\section*{Oxygen capture by a continuously renewed titanium film}

A pump-down after a reactive oxygen process is paused at three pressures, each held until the film's coverage is steady. Oxygen is the only gas. The task is to infer two properties of the film from its capture rate.

\subsection*{Model}

All rates are per unit film area. Molecules arrive at rate $F$ and titanium atoms at rate $R$. The surface has $N$ titanium atoms per area, each able to hold $g$ molecules on average, and a fraction $\theta$ of these sites is occupied. The sticking probability is $s_0(1-\theta)$. Each new titanium atom arrives bare and buries one randomly chosen surface atom with its molecules, so $N$ stays constant. Nothing desorbs, and buried sites capture nothing.

\textbf{Predict:} how many occupied sites does one titanium atom bury on average?

It buries $g\theta$, so
\begin{equation}
gN\frac{d\theta}{dt}=s_0F(1-\theta)-gR\theta .
\end{equation}
In the steady state $1-\theta=gR/(s_0F+gR)$, and the captured rate $Q=s_0F(1-\theta)$ obeys
\begin{equation}
\frac1Q=\frac1{s_0F}+\frac1{gR}.
\end{equation}

\subsection*{Data}

These rounded values are made up for the exercise. The gas is ideal and Maxwellian at $T=$ 300 K with molecular mass $m=$ 32.00 amu, so $F=p/\sqrt{2\pi mk_BT}$. The titanium rate is $R=$ 1.00 nm$^{-2}$\,s$^{-1}$.

\begin{center}
\begin{tabular}{cccc}
Reading & $p$ (mPa) & $F$ (nm$^{-2}$\,s$^{-1}$) & $Q$ (nm$^{-2}$\,s$^{-1}$)\\
\hline
1 & 0.01 & 0.269 & 0.145\\
2 & 0.20 & 5.38 & 0.515\\
3 & 0.04 & 1.08 & 0.330
\end{tabular}
\end{center}

Each $Q$ has relative standard uncertainty $r=$ 2\,\%, and $R$ has $\rho=$ 3\,\%. These errors are independent; $p$, $T$ and $m$ are taken as exact.

\subsection*{Inference}

\textbf{Predict:} which plot makes the model a straight line?

With $u=1/F$ and $v=1/Q$, the line $v=u/s_0+1/(gR)$ has slope $1/s_0$ and intercept $1/(gR)$. Readings 1 and 2 give
\begin{equation}
s_0=\frac{u_1-u_2}{v_1-v_2},\qquad
g=\frac{u_1-u_2}{R\,(u_1v_2-u_2v_1)} .
\end{equation}
Hence $s_0=$ 0.713 and $g=$ 0.595 molecules per titanium atom.

\subsection*{Errors}

\textbf{Predict:} does an error in $R$ alter $s_0$?

It does not, since $R$ is absent from the slope. Let $\varepsilon_i=\delta Q_i/Q_i$, so that $\delta v_i=-v_i\varepsilon_i$ to first order. Then
\begin{align}
\frac{\delta s_0}{s_0}&=\frac{v_1\varepsilon_1-v_2\varepsilon_2}{v_1-v_2},\\
\frac{\delta g}{g}&=\frac{u_1v_2\varepsilon_2-u_2v_1\varepsilon_1}{u_1v_2-u_2v_1}-\frac{\delta R}{R}.
\end{align}
Independent errors add in variance:
\begin{align}
\frac{\sigma_{s_0}}{s_0}&=r\,\frac{\sqrt{v_1^2+v_2^2}}{|v_1-v_2|},\\
\frac{\sigma_g}{g}&=\sqrt{r^2\frac{u_1^2v_2^2+u_2^2v_1^2}{(u_1v_2-u_2v_1)^2}+\rho^2}.
\end{align}
The standard uncertainties are $\sigma_{s_0}=$ 0.021 and $\sigma_g=$ 0.023.

\subsection*{Check with reading 3}

\textbf{Predict:} what should $Q_3$ be?

With $w=(u_3-u_2)/(u_1-u_2)$, the line gives
\begin{equation}
Q_3^{\mathrm{pred}}=\frac1{wv_1+(1-w)v_2},
\end{equation}
which is 0.335 nm$^{-2}$\,s$^{-1}$. Including the error of reading 3 itself, the relative standard uncertainty of the comparison is
\begin{equation}
r\sqrt{1+(Q_3^{\mathrm{pred}})^2\left[w^2v_1^2+(1-w)^2v_2^2\right]},
\end{equation}
or 2.4\,\%. The relative gap between reading and prediction is 1.5\,\%, within one standard uncertainty, so reading 3 is consistent with the model.

The check with reading 3 is drawn here as $v=1/Q$ against $u=1/F$, with the line $v=u/s_0+1/(gR)$ fixed by readings 1 and 2 at $T=$ 300 K and $R=$ 1.00 nm$^{-2}$\,s$^{-1}$. Reading 3, which was not used to find the line, falls close to it. The line meets the vertical axis at $1/(gR)=$ 1.68 nm$^2$\,s, and its slope is $1/s_0=$ 1.40.

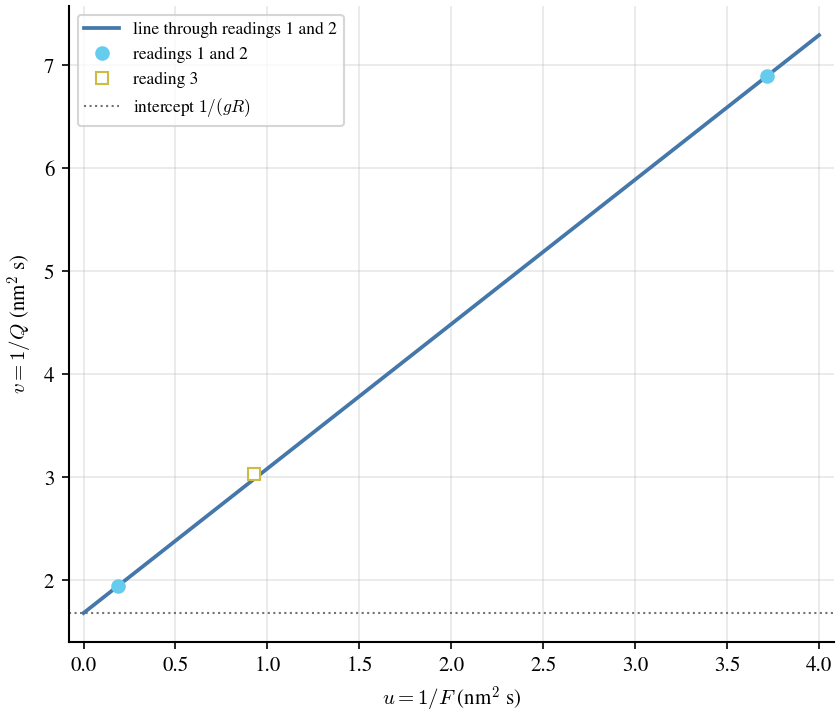

